Rank 3 T tensor components by recursion: a wrong attempt and its repair

1. Conventions and model

Molecule A sits at the origin and molecule B at r = (X, Y, Z), with length R > 0. The Cartesian T tensor of rank N = t + u + v has the components

T(t,u,v) = (∂/∂X)ᵗ (∂/∂Y)ᵘ (∂/∂Z)ᵛ (1/R).

A component with a negative index is zero. The symbol Tᵢⱼₖ labels a rank 3 component by its three directions, so that x, x, z means T(2,0,1).

The molecules are rigid, neutral sets of charges q in vacuum, each at a position s measured from its molecule's reference point. R exceeds the sum of the two molecular radii about these points. The dipole is μᵢ = Σ q sᵢ and the traceless quadrupole is Θᵢⱼ = ½ Σ q (3sᵢsⱼ − s²δᵢⱼ).

Expand the Coulomb energy Σ qᴬqᴮ/(4πε₀|r + sᴮ − sᴬ|) in sᴮ − sᴬ. At third order, neutrality removes the terms cubic in one molecule's coordinates. Since ∇²(1/R) = 0, each second moment Σ q sᵢsⱼ can be replaced by (2/3)Θᵢⱼ. This leaves the dipole–quadrupole energy, summed over i, j and k:

U = [1/(12πε₀)] Σ Tᵢⱼₖ (Θᴬᵢⱼ μᴮₖ − μᴬᵢ Θᴮⱼₖ).   (1)

We model a dimer of the process gas HCl by two linear molecules with unit axes e, so that μᵢ = μeᵢ and Θᵢⱼ = Θ(3eᵢeⱼ − δᵢⱼ)/2. The assumed parameters are μ = 1 D (debye), Θ = 4 D·Å and R = 4 Å. All energies below are the model's. Their scale is

U₀ = μΘ/(4πε₀R⁴) = 9.75 meV.

Take an L-shaped dimer: r = (0, 0, R), eᴬ along +z and eᴮ along +x. Components with odd t vanish at X = 0, which removes the first term of (1). The quadrupole of B is diagonal, with entries Θ, −Θ/2, −Θ/2, so

U = −[μΘ/(12πε₀)] [T(2,0,1) − ½T(0,2,1) − ½T(0,0,3)].   (2)

2. The wrong attempt

This attempt contains one faulty line, and its answer is wrong.

Shift r by a small vector h = (h₁, h₂, h₃) and define

G = 1/|r + h| = 1/√Q, where Q = R² + 2r·h + h².

With σ = |h|/R and w = −r·h/(R|h|), the product RG equals 1/√(1 − 2wσ + σ²), the generating function of the Gegenbauer polynomials of index ½.

Let D = h₁∂/∂h₁ + h₂∂/∂h₂ + h₃∂/∂h₃. Then DQ = 2r·h + 2h², and therefore

Q DG + (r·h + h²)G = 0.   (3)

Write G as a power series about h = 0:

G = Σ c(t,u,v) h₁ᵗ h₂ᵘ h₃ᵛ.   (4)

D multiplies each term by its degree. Collect the terms of degree N in (3). Those containing r·h come from degree N − 1 and carry the factor 2(N − 1) + 1. Those containing h² come from degree N − 2 and carry (N − 2) + 1. Hence

N R² c(t,u,v)
+ (2N − 1)[X c(t−1,u,v) + Y c(t,u−1,v) + Z c(t,u,v−1)]
+ (N − 1)[c(t−2,u,v) + c(t,u−2,v) + c(t,u,v−2)] = 0.   (5)

The attempt now argues that G generates the derivatives of 1/R, and sets

T(t,u,v) = c(t,u,v).   (6, wrong)

Call the supposed tensor components W. Starting from W(0,0,0) = 1/R, recursion (5) gives on the z axis

W(0,0,1) = −1/R²,
W(0,0,2) = 1/R³,
W(2,0,0) = W(0,2,0) = −1/(2R³),
W(0,0,3) = −1/R⁴,
W(2,0,1) = W(0,2,1) = 3/(2R⁴).

The bracket in (2) becomes 5/(4R⁴), and the wrong answer is

U = −(5/12)U₀ = −4.06 meV.   (wrong)

3. The symptom

Differentiating Laplace's equation for 1/R with respect to Z requires

T(2,0,1) + T(0,2,1) + T(0,0,3) = 0.

The attempt gives (3/2 + 3/2 − 1)/R⁴ = 2/R⁴. Its rank 2 trace, (−1/2 − 1/2 + 1)/R³, does vanish, so a trace check that stops at rank 2 misses the fault.

A second symptom appears when the whole dimer is turned by π/4 about the y axis, which cannot change its Coulomb energy. Now r/R = eᴬ = (1, 0, 1)/√2 and eᴮ = (1, 0, −1)/√2. The first term of (1) cancels, because exchanging x and z reverses μᴮ and leaves Θᴬ and the tensor unchanged. The entries of Θᴮ are Θ/4 for xx and zz, −Θ/2 for yy, and −3Θ/4 for xz and zx. Thus

U = −[√2 μΘ/(12πε₀)] [¼T(3,0,0) + ¼T(1,0,2) − ½T(1,2,0) − (3/2)T(2,0,1)].   (7)

In units of 1/(√2 R⁴), recursion (5) gives

W(3,0,0) = 1/4, W(1,0,2) = W(2,0,1) = −9/4, W(1,2,0) = 3/2.

The bracket in (7) is 17/8 in these units, so the wrong energy is now −(17/24)U₀ = −6.91 meV. Turning the dimer in empty space has multiplied its energy by 1.7.

4. The faulty line

Equations (3) to (5) are correct. The fault is line (6), which takes Taylor coefficients for derivatives. Taylor's theorem gives

c(t,u,v) = T(t,u,v)/(t! u! v!).   (8)

Each W is therefore the true component divided by t! u! v!. At ranks 0 and 1 the divisor is 1. The three terms of the rank 2 trace share the divisor 2, which explains why that check passed. At rank 3 the divisor is 6 for components like T(0,0,3), 2 for those like T(2,0,1), and 1 for T(1,1,1). These unequal divisors spoil both the trace and the behaviour under rotation.

5. The mended derivation

Insert (8) into (5) and multiply by t! u! v!. A term with t lowered by one gains the factor t!/(t − 1)! = t. A term with t lowered by two gains t!/(t − 2)! = t(t − 1). The same holds for u and v. For R > 0 and N ≥ 1 the result is

N R² T(t,u,v)
+ (2N − 1)[tX T(t−1,u,v) + uY T(t,u−1,v) + vZ T(t,u,v−1)]
+ (N − 1)[t(t−1) T(t−2,u,v) + u(u−1) T(t,u−2,v) + v(v−1) T(t,u,v−2)] = 0,   (9)

with T(0,0,0) = 1/R. This three-term recursion links ranks N, N − 1 and N − 2. Line (6) amounts to omitting its multiplicities t and t(t − 1), and their counterparts in u and v.

On the z axis, (9) gives T(0,0,1) = −1/R², T(0,0,2) = 2/R³ and T(2,0,0) = T(0,2,0) = −1/R³. At rank 3 it reads

3R² T(0,0,3) + 5·3·R·(2/R³) + 2·6·(−1/R²) = 0,
3R² T(2,0,1) + 5·R·(−1/R³) + 2·2·(−1/R²) = 0.

So T(0,0,3) = −6/R⁴ and T(2,0,1) = T(0,2,1) = 3/R⁴, and the trace vanishes. The bracket in (2) is 9/(2R⁴), which gives

U = −(3/2)U₀ = −14.6 meV.

For the turned dimer, (9) gives T(3,0,0) = 3/2, T(1,0,2) = T(2,0,1) = −9/2 and T(1,2,0) = 3, in units of 1/(√2 R⁴). The bracket in (7) is 9/2 in these units, and the energy is again −(3/2)U₀. Both symptoms are gone.

6. The size of the error in the model dimer

With r along z, the attempt gives −4.06 meV instead of −14.6 meV. It keeps 5/18 of the dipole–quadrupole attraction and loses 72.2 %, an error of 10.6 meV.

With the dimer turned by π/4, it gives −6.91 meV. It keeps 17/36 of the attraction and loses 52.8 %, an error of 7.72 meV.

These fractions do not depend on μ, Θ or R, so increasing the separation does not reduce the relative error. They differ between the two orientations, so no common rescaling of μΘ can repair both.

The mended energy stays at −14.6 meV as the dimer turns, while the wrong one oscillates and gives too little attraction at every angle. Both curves show (1) for the L-shaped dimer turned as a whole by an angle φ about the y axis, with μ = 1 D, Θ = 4 D·Å and R = 4 Å held fixed. The two orientations worked out above are φ = 0 and φ = π/4.

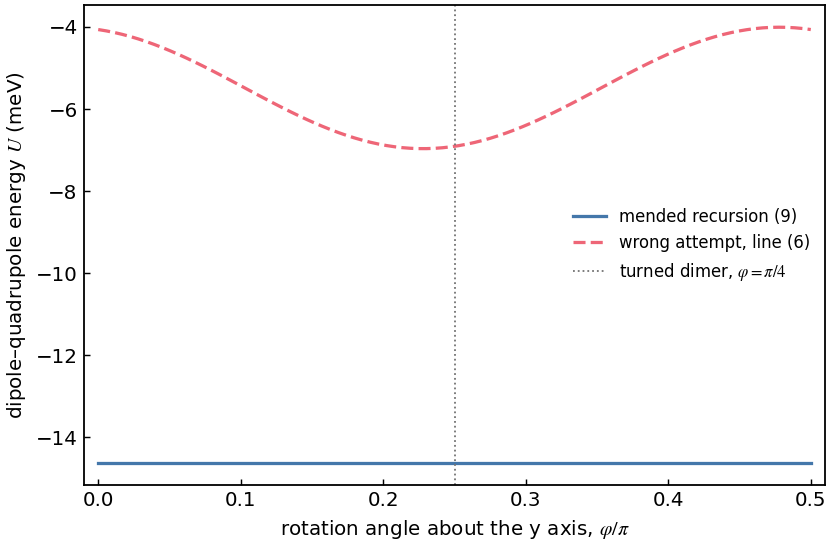

At 300 K the thermal energy is 25.9 meV. With all other energy terms held fixed, the slip multiplies the unnormalised Boltzmann weight of the L-shaped dimer by 0.665 in the first orientation and by 0.742 in the second.